# Absorption at the critical density when collisions become rare

Dear Anna,

In a cold plasma with linear, local response, the power $P$ absorbed per unit area at the critical-density layer, divided by the squared amplitude $|D|^2$ of the normal displacement, tends to a finite value as the collision frequency $\nu$ vanishes:

$$\frac{P}{|D|^2}\to\frac{\pi\,\omega a}{2\varepsilon_0}\qquad(\nu\to0).$$

A short and tempting argument gives zero instead. I set out that argument first, marked as wrong, and then repair it for an argon surface-wave plasma at 2.45 GHz with a gradient length of 5 mm.

## Model and conventions

Fields are real parts of complex peak amplitudes times $e^{j\omega t}$, so a lossy medium has a permittivity with a negative imaginary part. The ions are fixed. The electrons are cold, respond linearly and locally, and lose momentum at a constant rate $\nu$. With charge $-e$ and mass $m$, their relative permittivity is

$$\varepsilon=1-\frac{n}{n_c}\,\frac{1}{1-j\delta},\qquad \delta=\frac{\nu}{\omega},\qquad n_c=\frac{\varepsilon_0 m\omega^2}{e^2}.$$

At 2.45 GHz the critical density $n_c$ is 7.45 × 10¹⁰ cm⁻³.

The density rises linearly, $n=n_c(1+s)$ with $s=x/a$, from zero at $x=-a$ to $2n_c$ at $x=a$. To first order in $s$ and $\delta$ the permittivity becomes

$$\varepsilon=-\frac{x}{a}-j\frac{\nu}{\omega}.$$

I use this form across the whole layer. The oscillator calculation further down keeps the full expression and arrives at the same total.

The surface wave enters through the normal displacement $D$ that it imposes. I neglect variation along the layer, so that no amplitude depends on the coordinates parallel to it. To the left of the layer lies a plasma-free region with $\varepsilon=1$, where the field amplitude is $E_0=|D|/\varepsilon_0$. I choose the phase so that $D=\varepsilon_0E_0$ is real and positive.

Two parameters are assumed: $E_0$ = 200 V/m and $\nu$ = 5 × 10⁸ s⁻¹. The powers below are therefore results of this model.

## The attempt, which is wrong

**Everything in this section leads to a wrong answer.**

The electron conductivity is $\sigma=j\omega\varepsilon_0(\varepsilon-1)$, and its real part is

$$\operatorname{Re}\sigma=-\omega\varepsilon_0\operatorname{Im}\varepsilon=\varepsilon_0\nu .$$

The wave applies a field of amplitude $E_0$ to the layer, so

$$E(x)=\frac{D}{\varepsilon_0}=E_0\qquad(-a\le x\le a).$$

The mean heating per volume is $\tfrac12\operatorname{Re}\sigma\,|E|^2=\tfrac12\varepsilon_0\nu E_0^2$. Multiplication by the thickness $2a$ gives

$$P_{\text{wrong}}=\varepsilon_0\nu aE_0^2=\frac{\nu a|D|^2}{\varepsilon_0}.$$

This is proportional to $\nu$. The attempt concludes that the absorption vanishes with the collision frequency.

## The symptom

Follow the total current through the layer. The total current density, displacement plus electron current, is $j\omega\varepsilon_0\varepsilon E$. With the uniform field of the attempt it becomes

$$J_{\text{wrong}}(x)=j\omega\varepsilon_0E_0\left(-\frac{x}{a}-j\delta\right).$$

At $x=-a$ the bracket is $1-j\delta$, at the centre it is $-j\delta$, and at $x=a$ it is $-1-j\delta$. As $\nu$ tends to zero, the current that enters from the left fails to reach the centre, and an opposite current flows on the far side.

In one dimension the total current density has to be the same at every $x$. The electron charge is already contained in $\varepsilon$, and the model has no other charge that could take up the difference. The attempt therefore contradicts its own premises at every value of $\nu$.

## The faulty line

The fault is $E(x)=D/\varepsilon_0$. That relation belongs to the plasma-free region. Inside the layer $D$ is the same at every $x$, because the total current density $j\omega D$ is, and the field follows from it as

$$E(x)=\frac{D}{\varepsilon_0\,\varepsilon(x)}=-\frac{D}{\varepsilon_0}\,\frac{1}{x/a+j\delta}.$$

At the critical density its amplitude is $E_0/\delta$. This grows as $\nu$ falls, and the attempt had frozen it.

## The mended derivation

The conductivity was right, so the heating per volume is

$$p(x)=\frac12\varepsilon_0\nu|E|^2=\frac{\omega|D|^2}{2\varepsilon_0}\,\frac{\delta}{(x/a)^2+\delta^2}.$$

Integrate over the layer with $dx=a\,ds$:

$$P=\frac{\omega a|D|^2}{2\varepsilon_0}\int_{-1}^{1}\frac{\delta\,ds}{s^2+\delta^2}
=\frac{\omega a|D|^2}{2\varepsilon_0}\,2\arctan\frac1\delta .$$

Since $2\arctan(1/\delta)=\pi-2\arctan\delta$, this is

$$P=P_0\left(1-\frac{2}{\pi}\arctan\frac{\nu}{\omega}\right),\qquad P_0=\frac{\pi\omega a|D|^2}{2\varepsilon_0}.$$

The bracket tends to 1 as $\nu/\omega$ tends to zero. The small correction comes from cutting the integral off at $s=\pm1$: extended over all $s$, the same integrand gives $\pi$ for every positive $\delta$.

The absorbed power divided by $P_0$ is plotted against $\nu/\omega$ for the mended derivation and for the wrong attempt; in this form neither curve depends on $|D|$ or $a$. As $\nu/\omega$ goes to zero, the mended curve rises to 1, while the wrong one falls to zero.

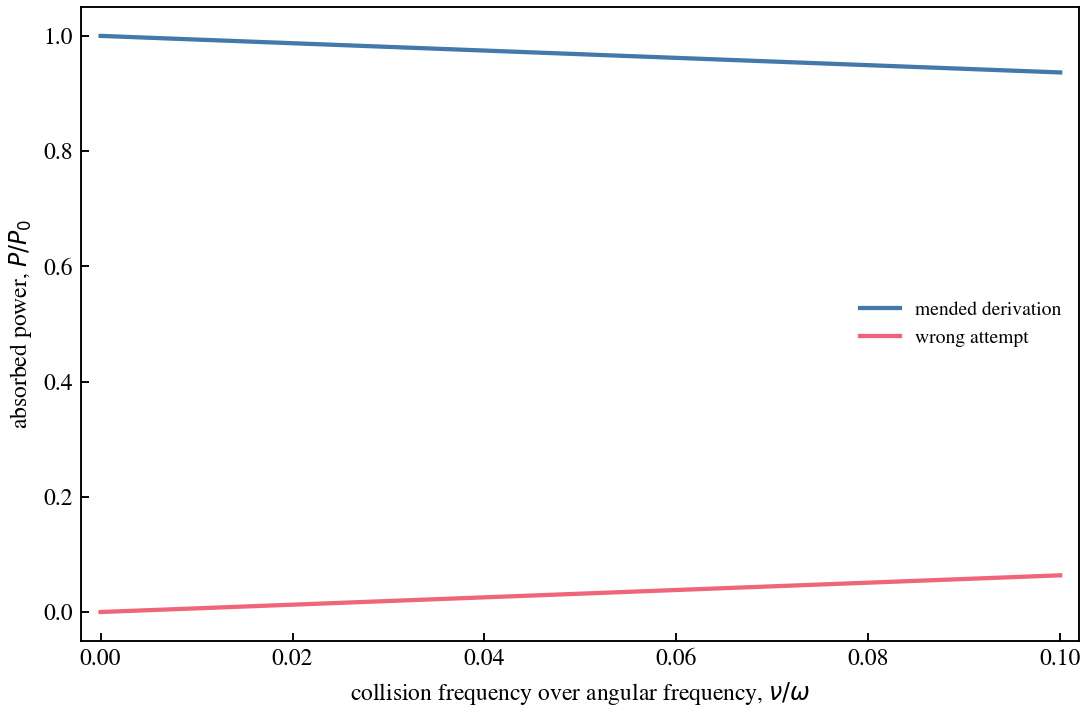

The compensation can be read off factor by factor. The conductivity is proportional to $\delta$. The peak of $|E|^2$ is proportional to $1/\delta^2$. The heating falls to half its peak at $|x|=a\delta$, so the width of the heated zone is proportional to $\delta$. The product of the three does not depend on $\delta$. The strip $|x|<a\delta$ contributes $\pi/2$ to the integral, which is half of $P_0$.

## A check from the terminals

Treat the layer as a circuit element. The voltage across it is

$$V=\int_{-a}^{a}E\,dx=\frac{aD}{\varepsilon_0}\int_{-1}^{1}\frac{-s+j\delta}{s^2+\delta^2}\,ds
=j\,\frac{aD}{\varepsilon_0}\,2\arctan\frac1\delta .$$

The part odd in $s$ cancels: the capacitive side at $x<0$ and the inductive side at $x>0$ balance. The current density $J=j\omega D$ is in phase with $V$, and the layer acts as a resistor. The power per area is

$$\frac12\operatorname{Re}(VJ^*)=\frac{\omega a|D|^2}{2\varepsilon_0}\,2\arctan\frac1\delta,$$

which agrees with the volume integral.

## A check from the electron motion

Let $\xi$ be the displacement of the electrons in a thin slice of density $n$. Their polarisation is $-en\xi$, so $\varepsilon_0E=D+en\xi$ at each instant. Insert this field into the equation of motion:

$$\ddot\xi+\nu\dot\xi+\omega_p^2\xi=-\frac{eE_0}{m}\cos\omega t,\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}=\omega^2(1+s).$$

Each slice is a driven oscillator with its own natural frequency, and the slice at $n_c$ is driven at resonance. The steady amplitude is

$$|\xi|=\frac{eE_0/m}{\sqrt{(\omega_p^2-\omega^2)^2+\omega^2\nu^2}}.$$

The friction force $m\nu\dot\xi$ dissipates $\tfrac12nm\nu\omega^2|\xi|^2$ per volume on average, hence

$$p=\frac{\omega|D|^2}{2\varepsilon_0}\,\frac{\delta(1+s)}{s^2+\delta^2}.$$

This is the result of the full permittivity. The additional term is odd in $s$ and integrates to zero between $-1$ and $1$, so $P$ is unchanged.

The oscillator also shows what the limit requires. At the critical density a transient decays as $e^{-\nu t/2}$, so the steady state takes several times $2/\nu$ to form. For the assumed $\nu$ of 5 × 10⁸ s⁻¹, $2/\nu$ is 4 ns.

The local response requires the electron excursion at resonance, $eE_0/(m\omega\nu)$, to be small compared with the half-width $a\nu/\omega$. Their ratio is

$$\frac{eE_0}{ma\nu^2}.$$

For the assumed values it is 0.0281. The limit $\nu\to0$ is therefore to be taken with $|D|$ falling faster than $\nu^2$. The quantity that then tends to a constant is $P/|D|^2$.

## The size of the error

For the argon plasma at 2.45 GHz, with $a$ = 5 mm and the assumed $E_0$ and $\nu$, the attempt gives 0.885 W/m². The mended derivation gives 41.9 W/m², and $P_0$ is 42.8 W/m². The attempt is too small by the factor

$$\frac{P}{P_{\text{wrong}}}=\frac{\arctan(1/\delta)}{\delta},$$

which is 47.4 here. It misses 97.9 percent of the absorbed power.

The table adds two further assumed collision frequencies, at the same $E_0$ and $a$.

| $\nu$ (s⁻¹) | $\nu/\omega$ | half-width $a\delta$ (mm) | peak field $E_0/\delta$ (kV/m) | wrong $P$ (W/m²) | mended $P$ (W/m²) | ratio |
|---|---|---|---|---|---|---|
| 2.5 × 10⁸ | 0.0162 | 0.0812 | 12.3 | 0.443 | 42.4 | 95.7 |
| 5 × 10⁸ | 0.0325 | 0.162 | 6.16 | 0.885 | 41.9 | 47.4 |
| 10⁹ | 0.0650 | 0.325 | 3.08 | 1.77 | 41.1 | 23.2 |

In every row $\nu/\omega$ is below a tenth, and the excursion is less than a fifth of the half-width. From the first row to the last, $\nu$ rises fourfold. The wrong power rises fourfold with it, while the mended power falls by 3.13 percent.

The error grows as collisions become rarer: for small $\delta$ the ratio approaches $\pi/(2\delta)$, which has no upper bound. At given $D$ and frequency, $P_0$ is set by the gradient length. Halving $a$ halves $P_0$, whereas halving a small $\nu$ makes the resonant field twice as high and the heated zone half as wide.

Yours,

Martin